\section*{Premises and conventions}

Atomic units are used: lengths in bohr, energies in hartree. The nucleus of charge $Z$ is fixed, and the Hamiltonian is non-relativistic:
\begin{equation}
H=T-\frac{Z}{r_1}-\frac{Z}{r_2}+\frac1{r_{12}},\qquad T=-\tfrac12\nabla_1^2-\tfrac12\nabla_2^2 .
\end{equation}
The state is the singlet $S$ ground state $\Psi$ of a two-electron ion, with energy $E$ separated by a gap $\Delta>0$ from the rest of the singlet $S$ spectrum. Functions are real and symmetric in the two electrons; the spin factor is omitted. Every $S$ function has the expansion $\sum_l F_l(r_1,r_2)P_l(\cos\theta)$, with $\theta$ the angle between $\mathbf r_1$ and $\mathbf r_2$.

The reference is $\Phi_0=\varphi(r_1)\varphi(r_2)$ with the bare-nucleus orbital $\varphi=\sqrt{Z^3/\pi}\,e^{-Zr}$, and $\langle\Phi_0|\Psi\rangle=1$. The orbital basis is radially complete for $l\le L$ and empty for $l>L$.

With two electrons, the coupled-cluster exponential ends at double excitations. Its conventional singles and doubles therefore give an arbitrary function $v$ with $l\le L$ and $v\perp\Phi_0$:
\begin{equation}
\Psi_L=\Phi_0+v+G,\qquad G=\tau\,Q_{12}\,\tfrac12 r_{12}\Phi_0,\qquad Q_{12}=(1-O_1)(1-O_2).
\end{equation}
Here $O=|\varphi\rangle\langle\varphi|$. The value $\tau=0$ is conventional CCSD, and $\tau=1$ is CCSD-F12 with the geminal amplitude fixed by the singlet cusp condition. The energy convention is variational: $E_L$ is the minimum over $v$ of the expectation value of $H$ in $\Psi_L$.

Acting on an $S$ function, $O_1$ averages over all directions of electron 1 and leaves an $l=0$ function; the same holds for $O_2$. Hence $Q_{12}$ changes the $l=0$ component alone. Also $Q_{12}\Phi_0=0$, so $G\perp\Phi_0$.

\section*{Step 1. The energy error as a quadratic form}

Let $e=\Psi_L-\Psi$. Since $(H-E)\Psi=0$,
\begin{equation}
E_L-E=\frac{\langle e|H-E|e\rangle}{\langle\Psi_L|\Psi_L\rangle}.
\end{equation}
Put $D=\Psi-G$ and let $q$ be the part of $D$ with $l>L$. Then
\begin{equation}
e=-q+p,\qquad p=\Phi_0+v-(D-q).
\end{equation}
The function $p$ has $l\le L$. It is orthogonal to $\Phi_0$, because $\Phi_0+v$ and $D-q$ both have unit overlap with $\Phi_0$. As $v$ is free, $p$ is free within these two conditions, whereas $q$ is fixed.

\section*{Step 2. The kinetic energy of $q$ gives the leading error}

Kinetic energy, nuclear attraction and overlap do not mix different $l$. Therefore
\begin{equation}
\langle e|H-E|e\rangle=\langle q|H-E|q\rangle-2\langle p|r_{12}^{-1}|q\rangle+\langle p|H-E|p\rangle .
\end{equation}
Write $T_f=\langle f|T|f\rangle$. For symmetric $f$, $\|\nabla_1f\|^2=T_f$. Hardy's inequality in three dimensions, $\|f/r\|\le2\|\nabla f\|$, applied with origin at the nucleus or at electron 2, gives
\begin{equation}
\|f/r_1\|\le2\sqrt{T_f},\qquad \|f/r_{12}\|\le2\sqrt{T_f}.
\end{equation}
By the Schwarz inequality, the potential energy of $q$ is at most $(4Z+2)\|q\|\sqrt{T_q}$ in magnitude.

A lower bound is needed for $\langle p|H-E|p\rangle$. Since $p\perp\Phi_0$, the squared overlap of $p$ with $\Psi/\|\Psi\|$ is at most $(1-\|\Psi\|^{-2})\|p\|^2$. The gap then gives
\begin{equation}
\langle p|H-E|p\rangle\ge\kappa\|p\|^2,\qquad \kappa=\Delta/\|\Psi\|^2 .
\end{equation}
The hydrogenic ground-state energy with half the kinetic energy gives $\frac12T-Z/r_1-Z/r_2\ge-2Z^2$. As $1/r_{12}>0$, it follows that $H-E\ge\frac12T-B$ with $B=2Z^2+E$. Here $B>0$, because the repulsion makes $E>-Z^2$. Adding this bound with weight $\kappa/(\kappa+B)$ to the gap bound with weight $B/(\kappa+B)$ cancels the norm terms:
\begin{equation}
\langle p|H-E|p\rangle\ge\eta\,T_p,\qquad \eta=\frac{\kappa}{2(\kappa+B)}.
\end{equation}
Hence the terms containing $p$ obey
\begin{equation}
-2\langle p|r_{12}^{-1}|q\rangle+\langle p|H-E|p\rangle\ge-4\|q\|\sqrt{T_p}+\eta T_p\ge-\frac{4\|q\|^2}{\eta}.
\end{equation}
The choice $p=0$ makes them zero. The minimum of the quadratic form is thus
\begin{equation}
T_q+O\!\left(\|q\|\sqrt{T_q}\right)+O\!\left(\|q\|^2\right).
\end{equation}
Step 3 shows that $T_q$ is of order $L^{-3}$ and $\|q\|^2$ of order $L^{-5}$, so the corrections are $O(L^{-4})$.

For the denominator, the choice $p=0$ shows that $E_L\to E$. Since $e\perp\Phi_0$, the minimiser satisfies $\kappa\|e\|^2\le(E_L-E)\|\Psi+e\|^2$. Hence $\|e\|\to0$ and $\langle\Psi_L|\Psi_L\rangle\to\langle\Psi|\Psi\rangle$. To leading order,
\begin{equation}
E_L-E\simeq\frac{T_q}{\langle\Psi|\Psi\rangle}.
\end{equation}

\section*{Step 3. Residual cusp and its partial waves}

Kato's condition for a singlet pair states that near $r_{12}=0$, away from the nucleus,
\begin{equation}
\Psi=A+\tfrac12r_{12}B,\qquad A=B=\Psi(r,r)\ \text{at}\ \mathbf r_1=\mathbf r_2,
\end{equation}
where $A$ and $B$ are smooth and $\Psi(r,r)$ is the value at coalescence at distance $r$ from the nucleus. The geminal supplies $\frac12r_{12}\tau\Phi_0$ apart from $l=0$ terms. The linear term left in $D$ is therefore
\begin{equation}
\tfrac12r_{12}\,g(r),\qquad g(r)=\Psi(r,r)-\tau\,\Phi_0(r,r).
\end{equation}
The exact cusp is proportional to $\Psi$ and the fixed geminal to $\Phi_0$, so for $\tau=1$ a cusp proportional to their difference remains. It is a premise that this linear term determines the leading large-$l$ form of $D_l$ and its first derivatives, and that this form may be integrated over all $r$.

To expand $r_{12}$, write $r_{12}=(r_1^2+r_2^2-2r_1r_2\cos\theta)/r_{12}$, insert the Legendre series of $1/r_{12}$, and use $(2l+1)\cos\theta P_l=(l+1)P_{l+1}+lP_{l-1}$. The coefficient of $P_l$ is
\begin{equation}
R_l=\frac{r_<^{l+2}}{(2l+3)r_>^{l+1}}-\frac{r_<^{l}}{(2l-1)r_>^{l-1}} .
\end{equation}
With $k=l+\frac12$, $r=\sqrt{r_1r_2}$ and $\sigma=\ln(r_1/r_2)$ this becomes
\begin{equation}
R_l=\frac r2\left[\frac{e^{-(k+1)|\sigma|}}{k+1}-\frac{e^{-(k-1)|\sigma|}}{k-1}\right].
\end{equation}
For $k\to\infty$ at fixed $x=k|\sigma|$, expansion in $1/k$ gives
\begin{equation}
R_l\simeq-\frac{r}{k^2}\,w(x),\qquad w=(1+x)e^{-x},\qquad w'=-xe^{-x}.
\end{equation}
Thus $D_l\simeq F=-g(r)\,r\,w/(2k^2)$.

The integral of $P_l^2$ over $\cos\theta$ is $1/k$, and the remaining angles give $8\pi^2$. The kinetic energy of $F P_l$ is
\begin{equation}
T_l=\frac{4\pi^2}{k}\int\!\!\int r_1^2r_2^2\left[(\partial_1F)^2+(\partial_2F)^2+l(l+1)\left(\frac1{r_1^2}+\frac1{r_2^2}\right)F^2\right]dr_1dr_2 .
\end{equation}
At leading order $r_1\simeq r_2\simeq r$, $(\partial_iF)^2\simeq(\partial_\sigma F)^2/r^2$ and $l(l+1)\simeq k^2$. The area element is $dr_1dr_2=r\,dr\,d\sigma$. Both signs of $\sigma$ contribute equally, and $d|\sigma|=dx/k$, so
\begin{equation}
T_l\simeq\frac{4\pi^2}{k^4}\int_0^\infty g^2r^5dr\int_0^\infty(w^2+w'^2)dx .
\end{equation}
The last integral is
\begin{equation}
\int_0^\infty(1+2x+2x^2)e^{-2x}dx=\tfrac12+\tfrac12+\tfrac12=\tfrac32 ,
\end{equation}
which gives
\begin{equation}
T_l\simeq\frac{6\pi^2}{(l+\frac12)^4}\int_0^\infty g(r)^2r^5\,dr .
\end{equation}
The norm follows in the same way, with $\int_0^\infty w^2dx=\frac54$:
\begin{equation}
\|D_lP_l\|^2\simeq\frac{5\pi^2}{k^6}\int_0^\infty g^2r^7dr .
\end{equation}
Summed over $l>L$, these two results have the orders $L^{-3}$ and $L^{-5}$ used in Step 2.

\section*{Step 4. The surviving $L^{-3}$ term}

The leading part of $\sum_{l>L}(l+\frac12)^{-4}$ is $\frac13(L+1)^{-3}$. Therefore
\begin{equation}
E_L-E\simeq\sum_{l>L}\frac{C_\tau}{(l+\frac12)^4}\simeq\frac{C_\tau}{3(L+1)^3},
\end{equation}
\begin{equation}
C_\tau=\frac{6\pi^2}{\langle\Psi|\Psi\rangle}\int_0^\infty\left|\Psi(r,r)-\tau\Phi_0(r,r)\right|^2r^5\,dr .
\end{equation}
Fixing the amplitude replaces $|\Psi(r,r)|^2$ by $|\Psi(r,r)-\Phi_0(r,r)|^2$. The power $L^{-3}$ survives unless this difference vanishes at every $r$.

\section*{Step 5. Perturbation order}

Let $\boldsymbol\rho_i=Z\mathbf r_i$. Then $H=Z^2(h_0+Z^{-1}/\rho_{12})$, and $1/Z$ is the perturbation parameter. The wave function is
\begin{equation}
\Psi=\Phi_0\left(1+Z^{-1}\chi+O(Z^{-2})\right),\qquad \langle\Phi_0|\chi\Phi_0\rangle=0,
\end{equation}
so $\langle\Psi|\Psi\rangle=1+O(Z^{-2})$. At coalescence $\Phi_0^2=Z^6e^{-4\rho}/\pi^2$. The factor $Z^6$ cancels against $r^5dr=Z^{-6}\rho^5d\rho$:
\begin{equation}
C_0=6\int_0^\infty e^{-4\rho}\rho^5d\rho+O(Z^{-1})=\frac{6\cdot5!}{4^6}+O(Z^{-1}),
\end{equation}
\begin{equation}
C_1=\frac{a}{Z^2}+O(Z^{-3}),\qquad a=6\int_0^\infty e^{-4\rho}\rho^5\chi(\rho,\rho)^2d\rho .
\end{equation}
An energy term of order $n$ scales as $Z^{2-n}$. The conventional $L^{-3}$ error begins at second order. With fixed amplitudes the second- and third-order terms are absent, and the fourth-order coefficient $a$ is positive unless $\chi$ vanishes at every coalescence point. The ratio $C_1/C_0$ is proportional to $Z^{-2}$ at leading order.

\section*{Step 6. A trial first-order function}

Use $s=\rho_1+\rho_2$, $t=\rho_1-\rho_2$, $u=\rho_{12}$ and the trial form
\begin{equation}
\chi=c_0+\tfrac12u+c_1s^2+c_2t^2+c_3u^2 .
\end{equation}
The term $\frac12u$ is the first-order cusp. The coefficients $c_1,c_2,c_3$ are variational and $c_0$ follows from $\langle\chi\rangle=0$, so the resulting $a$ belongs to this trial function.

Let $\langle\cdot\rangle$ be the average over $\Phi_0^2$ in scaled coordinates. The first-order energy coefficient is $\langle1/u\rangle=\frac58$. Because $h_0\Phi_0=-\Phi_0$, integration by parts turns the Hylleraas functional into
\begin{equation}
J=K(\chi,\chi)+2\left\langle\chi\left(\frac1u-\frac58\right)\right\rangle,\qquad K(f,f')=\tfrac12\left\langle\sum_{i=1}^2\nabla_if\cdot\nabla_if'\right\rangle .
\end{equation}
The averaging measure is $(s^2-t^2)u\,e^{-2s}\,ds\,du\,dt$ over $0<u<s$, $|t|<u$. The scalar products of the gradients of $\rho_1$, $\rho_2$ and $u$ follow from the law of cosines and give
\begin{align}
K(f,f)=\int_0^\infty\!ds\int_0^s\!du\int_{-u}^{u}\!dt\;e^{-2s}\big[&u(s^2-t^2)(f_s^2+f_t^2+f_u^2)\nonumber\\
&+2s(u^2-t^2)f_sf_u+2t(s^2-u^2)f_tf_u\big],
\end{align}
where subscripts on $f$ denote derivatives; $K(f,f')$ is the corresponding symmetric bilinear form. All integrals reduce, for even $b$, to
\begin{equation}
\int e^{-2s}s^at^bu^c\,dt\,du\,ds=\frac{2\,(a+b+c+2)!}{(b+1)(b+c+2)\,2^{a+b+c+3}} .
\end{equation}
Let $f_1=s^2$, $f_2=t^2$, $f_3=u^2$. Setting the derivatives of $J$ to zero gives
\begin{equation}
\sum_jK(f_i,f_j)c_j=-\tfrac12K(f_i,u)-\left\langle f_i\left(\frac1u-\frac58\right)\right\rangle .
\end{equation}
With the integrals inserted,
\begin{equation}
\begin{pmatrix}42&0&21\\0&6&3\\21&3&24\end{pmatrix}
\begin{pmatrix}c_1\\c_2\\c_3\end{pmatrix}=\begin{pmatrix}0\\0.0625\\-0.625\end{pmatrix}.
\end{equation}
The solution is $c_1=0.02734$, $c_2=0.03776$, $c_3=-0.05469$. The condition $\langle\chi\rangle=0$ then fixes
\begin{equation}
c_0=-\left\langle\tfrac12u+c_1s^2+c_2t^2+c_3u^2\right\rangle=-1.109.
\end{equation}
At coalescence $s=2\rho$ and $t=u=0$, so $\chi(\rho,\rho)=c_0+4c_1\rho^2$ and
\begin{equation}
a=6\left[c_0^2\frac{5!}{4^6}+8c_0c_1\frac{7!}{4^8}+16c_1^2\frac{9!}{4^{10}}\right]=0.129.
\end{equation}

\section*{Numerical illustration: the C$^{4+}$ ion}

For C$^{4+}$, $Z=6$. Take a basis complete through $L=5$ and keep the leading term in $1/Z$ of each coefficient. In hartree,
\begin{equation}
C_0=\frac{6\cdot5!}{4^6}=0.176,\qquad C_1=\frac a{Z^2}=0.00359,\qquad \frac{C_1}{C_0}=0.0204.
\end{equation}
The corresponding leading $L^{-3}$ terms $C_\tau/[3(L+1)^3]$ are
\begin{equation}
7.38\ \text{meV for conventional CCSD},\qquad 0.151\ \text{meV for fixed-amplitude CCSD-F12}.
\end{equation}
The second value rests on the trial function of Step 6. Both terms fall as $(L+1)^{-3}$; the fixed geminal reduces the coefficient and leaves the power unchanged.

Step 4 is illustrated by the figure, which shows the leading term $C_\tau/[3(L+1)^3]$ against $L+1$ on logarithmic axes for $Z=6$, with $C_0$ and $C_1$ at leading order in $1/Z$ and $C_1$ from the trial function of Step 6. The two lines are parallel: the fixed geminal lowers the error by the same factor of about 49 at every $L$, but does not make it fall faster.

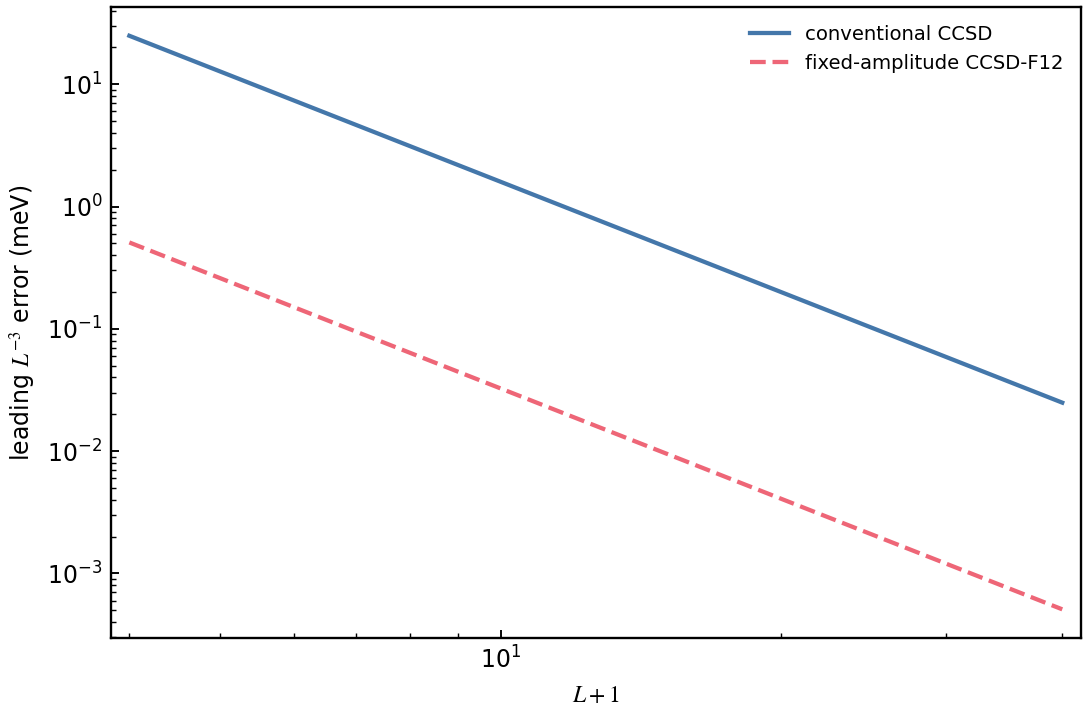

